# Manley–Rowe gain limit of the varactor up-converter

A varactor up-converter takes power from a signal at $f_s$ and a pump at $f_p$ and delivers power at the sum $f_o=f_s+f_p$. If the capacitance is lossless and no other frequency carries average power, then

$$\boxed{\frac{P_\text{out}}{P_s}=\frac{f_o}{f_s}}$$

Here $P_s$ is the signal power absorbed by the capacitance and $P_\text{out}$ is the power it delivers at $f_o$. The capacitance law drops out of the ratio. For a signal at 100 MHz and an output at 10 GHz, the pump runs at 9.9 GHz and the gain is 100, or 20.0 dB.

This page derives the result twice. The first route integrates the stored energy over two phases. The second linearises the pumped device and uses the reality of its elastance. A GaAs model circuit then puts values to the quantities.

## Conventions and the meaning of the limit

The voltage across the capacitance is a single-valued function $v(q)$ of its charge, and the current is $i=dq/dt$. A real waveform at angular frequency $\omega=2\pi f$ is written

$$x(t)=X e^{j\omega t}+X^*e^{-j\omega t},$$

so $|X|$ is half the peak amplitude. The average power at that frequency is

$$P=2\,\mathrm{Re}(VI^*),$$

counted positive when it enters the capacitance. With $I=j\omega Q$ this becomes

$$P=2\,\mathrm{Re}(-j\omega VQ^*)=2\omega\,\mathrm{Im}(VQ^*). \tag{1}$$

The output power is counted the other way: $P_\text{out}$ is minus the power entering at $f_o$.

Other frequencies may be present if their average power is zero. An open circuit gives $I=0$, a short circuit gives $V=0$, and a reactive termination puts $V$ and $I$ a quarter period apart. In each case $\mathrm{Re}(VI^*)=0$. The dc bias also supplies no average power, because a charge that stays bounded has zero mean current.

The boxed ratio compares output with *absorbed* signal power. To turn it into a limit on gain from the source, let the source have an emf coefficient $E$ and an internal impedance with resistance $R_g>0$. When it delivers a current coefficient $I$, the power leaving it is

$$P_s=2\,\mathrm{Re}(EI^*)-2R_g|I|^2\le 2|E||I|-2R_g|I|^2 .$$

Completing the square gives

$$2|E||I|-2R_g|I|^2=\frac{|E|^2}{2R_g}-2R_g\left(|I|-\frac{|E|}{2R_g}\right)^2\le\frac{|E|^2}{2R_g}\equiv P_\text{av}.$$

The available power $P_\text{av}$ is therefore an upper bound on $P_s$. With lossless filters between source, capacitance and load, the transducer gain obeys

$$G_T=\frac{P_\text{out}}{P_\text{av}}=\frac{f_o}{f_s}\frac{P_s}{P_\text{av}}\le\frac{f_o}{f_s}. \tag{2}$$

Equality requires a matched signal source.

## Route 1: stored energy on two phases

### Setting up the phases

Let $f_p/f_s$ be irrational, and let the steady state contain no frequencies other than combinations of $f_s$ and $f_p$. The charge is then a function of two phases,

$$\theta_s=\omega_s t,\qquad \theta_p=\omega_p t,$$

with period $2\pi$ in each. Take this function to be continuously differentiable and $v(q)$ to be continuous. The Fourier series are

$$q=\sum_{m,n}q_{mn}e^{j(m\theta_s+n\theta_p)},\qquad
v=\sum_{m,n}v_{mn}e^{j(m\theta_s+n\theta_p)}.$$

The term $(m,n)$ oscillates at $\omega_{mn}=m\omega_s+n\omega_p$. Since both waveforms are real, $(m,n)$ and $(-m,-n)$ are complex conjugates and together form one physical tone. Two different such pairs cannot share a frequency: that would give a relation $k\omega_s+l\omega_p=0$ with integers not both zero, contrary to the irrational ratio. Each pair thus has its own power, which by (1) is

$$P_{mn}=2\omega_{mn}\,\mathrm{Im}(v_{mn}q_{mn}^*). \tag{3}$$

### The integral that vanishes

Define the stored energy $W(q)=\int^q v(q')\,dq'$. It exists as a function of charge because $v(q)$ is single-valued. Differentiating at fixed $\theta_p$,

$$v\,\frac{\partial q}{\partial\theta_s}=\frac{\partial W}{\partial\theta_s}.$$

After one turn of $\theta_s$, the charge and hence $W$ return to their initial values. The integral over $\theta_s$ is zero at every $\theta_p$, so the average over both phases is zero too:

$$\left\langle v\,\frac{\partial q}{\partial\theta_s}\right\rangle=0. \tag{4}$$

### Reading the integral as powers

By Parseval's theorem, the left side of (4) is

$$\left\langle v\,\frac{\partial q}{\partial\theta_s}\right\rangle=\sum_{m,n}v_{mn}(jm\,q_{mn})^*=\sum_{m,n}(-jm)\,v_{mn}q_{mn}^* .$$

Add the terms of $(m,n)$ and $(-m,-n)$:

$$-jm\left(v_{mn}q_{mn}^*-v_{mn}^*q_{mn}\right)=2m\,\mathrm{Im}(v_{mn}q_{mn}^*)=\frac{mP_{mn}}{\omega_{mn}}.$$

Equation (4) and its counterpart for $\theta_p$ are therefore the two Manley–Rowe relations

$$\sum_\text{pairs}\frac{mP_{mn}}{m\omega_s+n\omega_p}=0,\qquad
\sum_\text{pairs}\frac{nP_{mn}}{m\omega_s+n\omega_p}=0. \tag{5}$$

Each pair is counted once. The term $(0,0)$ has $m=n=0$ and contributes nothing to the averages.

### Three tones with power

Now let power flow at $(1,0)$, $(0,1)$ and $(1,1)$ alone. Write $P_{10}=P_s$, $P_{01}=P_p$ and $P_{11}=-P_\text{out}$. The relations reduce to

$$\frac{P_s}{\omega_s}=\frac{P_\text{out}}{\omega_o},\qquad
\frac{P_p}{\omega_p}=\frac{P_\text{out}}{\omega_o}. \tag{6}$$

The first is the boxed result. The second gives the pump power, and adding the two after multiplying by their input frequencies gives $P_s+P_p=P_\text{out}$. The extra output power comes from the pump.

### Three laws, one ratio

A direct integration shows how the law leaves the ratio. Take a dimensionless alternating charge

$$x=a\cos\theta_s+b\cos\theta_p+c\cos(\theta_s+\theta_p+\pi/2)$$

with assumed amplitudes $a=$ 0.2, $b=$ 0.5 and $c=$ 0.1, and a dimensionless voltage $u(x)$. All other currents are zero. The power per angular frequency entering at $f_s$ and leaving at $f_o$ is

$$F_s=-\langle u\,a\sin\theta_s\rangle,\qquad
F_o=\langle u\,c\sin(\theta_s+\theta_p+\pi/2)\rangle .$$

Double integration gives:

| Law $u(x)$ | $F_s$ | $F_o$ | Gain $f_oF_o/(f_sF_s)$ |
|---|---:|---:|---:|
| $(1+x)^2$ | 0.00500 | 0.00500 | 100 |
| $(1+x)^{3/2}$ | 0.00194 | 0.00194 | 100 |
| $e^x$ | 0.00260 | 0.00260 | 100 |

The law changes the amount of power converted at these amplitudes, while the ratio stays fixed.

## Route 2: a linear device with periodic elastance

This route starts afresh from small-signal circuit theory. It uses neither the stored-energy integral nor the relations (5).

### Linearising about the pump

With the signal off, the pump drives a charge $q_p(t)$ of period $T_p=1/f_p$. Its waveform may contain harmonics. Let $v(q)$ be continuously differentiable. A weak signal adds a charge $\delta q$, and to first order the added voltage is

$$\delta v=S(t)\,\delta q,\qquad S(t)=\left.\frac{dv}{dq}\right|_{q_p(t)}. \tag{7}$$

The elastance $S(t)$ is real and has period $T_p$, so its Fourier coefficients satisfy $S_{-n}=S_n^*$.

The linear response to a signal at $\omega_s$ contains the frequencies $\omega_n=\omega_s+n\omega_p$ with integer $n$. Write

$$\delta q=z(t)e^{j\omega_s t}+z^*(t)e^{-j\omega_s t},\qquad
z(t)=\sum_nQ_ne^{jn\omega_p t}.$$

Let $2f_s/f_p$ not be an integer. Then no $\omega_n$ equals any $-\omega_m$, and the two parts of $\delta q$ occupy separate frequencies. Multiplication by $S(t)$ keeps them separate, so the voltage envelope is $S(t)z(t)$. Its coefficients are

$$V_n=\sum_mS_{n-m}Q_m. \tag{8}$$

### A real quadratic form

Divide the power (1) at each $\omega_n$ by its frequency and sum:

$$\sum_n\frac{P_n}{\omega_n}=2\,\mathrm{Im}\sum_nV_nQ_n^*.$$

By Parseval's theorem on one pump period,

$$\sum_nV_nQ_n^*=\frac1{T_p}\int_0^{T_p}S(t)\,|z(t)|^2\,dt. \tag{9}$$

The right side is real. In matrix terms, $S_{n-m}$ is Hermitian, and its quadratic form has no imaginary part. Hence

$$\sum_n\frac{P_n}{\omega_s+n\omega_p}=0. \tag{10}$$

Some of these $\omega_n$ are negative. Formula (1) still gives the entering power there, because replacing $(\omega,V,Q)$ by $(-\omega,V^*,Q^*)$ leaves it unchanged.

If the sidebands $n=0$ and $n=1$ alone carry power, (10) becomes

$$\frac{P_0}{\omega_s}+\frac{P_1}{\omega_o}=0.$$

With $P_0=P_s$ and $P_1=-P_\text{out}$, this is again $P_\text{out}/P_s=f_o/f_s$. The proof used the reality of $S(t)$ and none of its particular Fourier coefficients, so the ratio is independent of the capacitance law.

## A GaAs model circuit

### The junction law

Consider a one-sided, uniformly doped GaAs junction in the depletion approximation. The model uses the static dielectric constant $\varepsilon_r=$ 12.87 (compiled value, Rakita 2019) at all its frequencies. The remaining device parameters are assumed: doping $N=$ 5 × 10¹⁶ cm$^{-3}$, area $A=$ 2000 µm², mean depletion width $w_0=$ 0.4 µm and built-in potential $\phi=$ 1.3 V.

A depletion layer of width $w$ holds the charge $q=eNAw$. Its field falls linearly to zero across the layer, and integrating the field gives the potential drop $eNw^2/(2\varepsilon_r\varepsilon_0)$. The reverse voltage is therefore

$$v(q)=\frac{q^2}{2\kappa}-\phi,\qquad \kappa=\varepsilon_r\varepsilon_0eNA^2. \tag{11}$$

The elastance $dv/dq=q/\kappa$ is linear in charge. Let the pump charge be $q_p=q_0(1+\mu\cos\omega_pt)$ with $q_0=eNAw_0$ and an assumed modulation $\mu=$ 0.4. Then

$$S_0=\frac{q_0}{\kappa},\qquad S_1=\frac{\mu q_0}{2\kappa}.$$

The mean elastance corresponds to a capacitance $1/S_0=$ 0.570 pF.

### Input resistance and gain

Ideal filters let current flow at $f_s$, $f_p$ and $f_o$ alone, each in its own branch. The signal branch contains the source and an inductor $L_s=S_0/\omega_s^2$. The output branch contains the load $R_L$ and an inductor $L_o=S_0/\omega_o^2$. These are 4.45 µH and 0.445 nH, and they cancel the reactance of $S_0$ at their frequencies. The pump source is set to hold $\mu$ fixed.

With $Q_n=I_n/(j\omega_n)$ in (8), the output loop reads

$$0=R_LI_1+\frac{S_1}{j\omega_s}I_0
\quad\Rightarrow\quad I_1=-\frac{S_1}{j\omega_sR_L}I_0.$$

The signal source sees the voltage $S_1I_1/(j\omega_o)$ across the tuned device. Inserting $I_1$ gives a positive input resistance,

$$R_\text{in}=\frac{S_1^2}{\omega_s\omega_oR_L}. \tag{12}$$

The power gain follows directly:

$$\frac{R_L|I_1|^2}{R_\text{in}|I_0|^2}
=\frac{S_1^2}{\omega_s^2R_L}\,\frac{\omega_s\omega_oR_L}{S_1^2}
=\frac{\omega_o}{\omega_s}.$$

The modulation $S_1$ sets the input resistance and cancels from the power gain. For a source resistance $R_g$, the absorbed fraction of the available power is $4R_gR_\text{in}/(R_g+R_\text{in})^2$, so

$$G_T=\frac{4R_gR_\text{in}}{(R_g+R_\text{in})^2}\,\frac{f_o}{f_s}. \tag{13}$$

With assumed resistances $R_g=$ 50 Ω and $R_L=$ 50 Ω, the model gives $R_\text{in}=$ 62.4 Ω and $G_T=$ 98.8. The mismatch keeps $G_T$ below the limit 100. For an available signal power of 1 µW, the power budget is:

| Flow | Power (µW) |
|---|---:|
| Signal absorbed | 0.988 |
| Pump absorbed | 97.8 |
| Output delivered | 98.8 |

Even if the peak charges of all three tones subtract at once, the reverse voltage stays at or above 0.41 V. The junction is thus reverse biased throughout the cycle.

The transducer gain (13) at three pump modulations $\mu$ is compared with the limit $f_o/f_s$ as the load resistance varies, with $R_g=$ 50 Ω, the signal and output frequencies and the mean elastance held fixed. Every curve touches the same limit, at the load that makes $R_\text{in}=R_g$, and falls below it on either side. A stronger modulation moves this matched load to a higher resistance, up to 62.4 Ω at $\mu=$ 0.4, but does not raise the maximum gain.

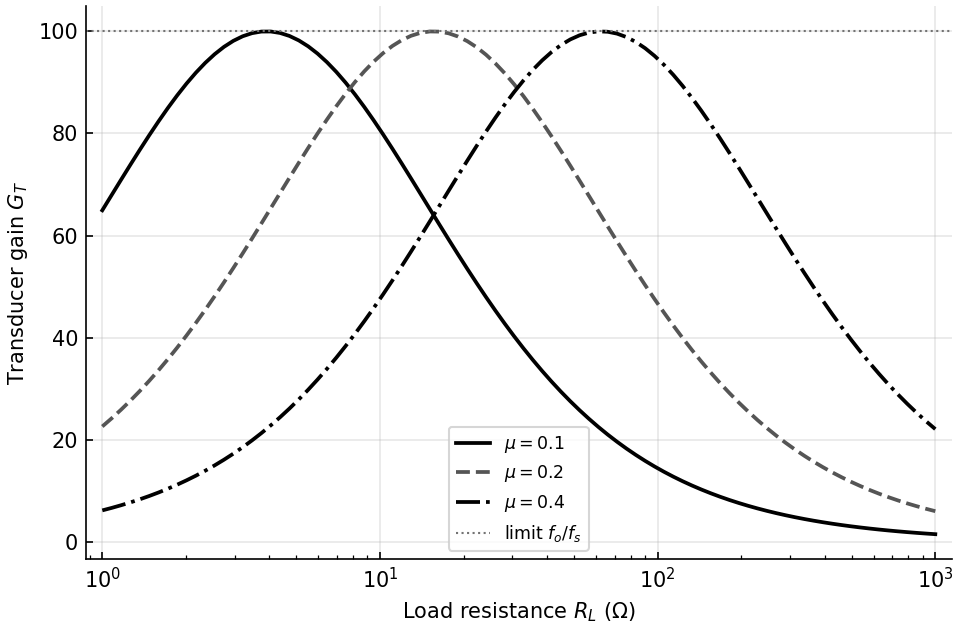

### The pump power from the same law

The quadratic law also gives the pump power without (5). Let $Q_s$, $Q_p$ and $Q_o$ be the charge coefficients of the three tones. Squaring the total charge in (11) gives

$$V_s=S_0Q_s+\frac{Q_oQ_p^*}{\kappa},\quad
V_p=S_0Q_p+\frac{Q_oQ_s^*}{\kappa},\quad
V_o=S_0Q_o+\frac{Q_sQ_p}{\kappa}.$$

With $J=\mathrm{Im}(Q_oQ_s^*Q_p^*)/\kappa$, equation (1) yields

$$P_s=2\omega_sJ,\qquad P_p=2\omega_pJ,\qquad P_\text{out}=2\omega_oJ.$$

These expressions hold at finite signal amplitude. They also hold at the integer ratio $r=f_p/f_s=$ 99. In units of $f_s$, the nonzero frequencies made by squaring the three tones are $1$, $2$, $r-1$, $r$, $r+1$, $r+2$, $2r$, $2r+1$ and $2r+2$. For integer $r>3$ these are all different, so no further product lands on $f_s$, $f_p$ or $f_o$.

## What each route assumes

Both routes take a lossless, single-valued $v(q)$. They differ in the following premises:

| Premise | Route 1: energy | Route 2: elastance |
|---|---|---|
| Signal amplitude | Finite | Leading order in a weak signal |
| Average power | At $f_s$, $f_p$ and $f_o$ alone | Among the sidebands $\omega_s+n\omega_p$, at $n=0$ and $n=1$ alone |
| Smoothness of $v(q)$ | Continuous | Continuously differentiable |
| Frequency ratio | $f_p/f_s$ irrational | $2f_s/f_p$ not an integer |
| Steady state | Combinations of $f_s$ and $f_p$ | Periodic pump state plus its linear response |
| Pump power | Given by the second relation in (6) | Not given by (10) |

The frequency premise matters for the nominal values used here. At the exact integer ratio $r$, the pair $(r,-1)$ has zero frequency, and $(r+1,-1)$ coincides with the signal. The separate powers in (3) then lose their meaning, so Route 1 applies to irrational ratios near $r$, but not to $r$ itself. Route 2 does cover it, since $2/r$ is not an integer for $r>2$. For the GaAs law (11), the explicit three-tone calculation extends the result at this ratio to finite signals.

Route 1 therefore supplies the large-signal theorem and the pump power. Route 2 supplies the small-signal theorem at the stated integer ratio, together with the matrix (8) from which input resistance and mismatch follow.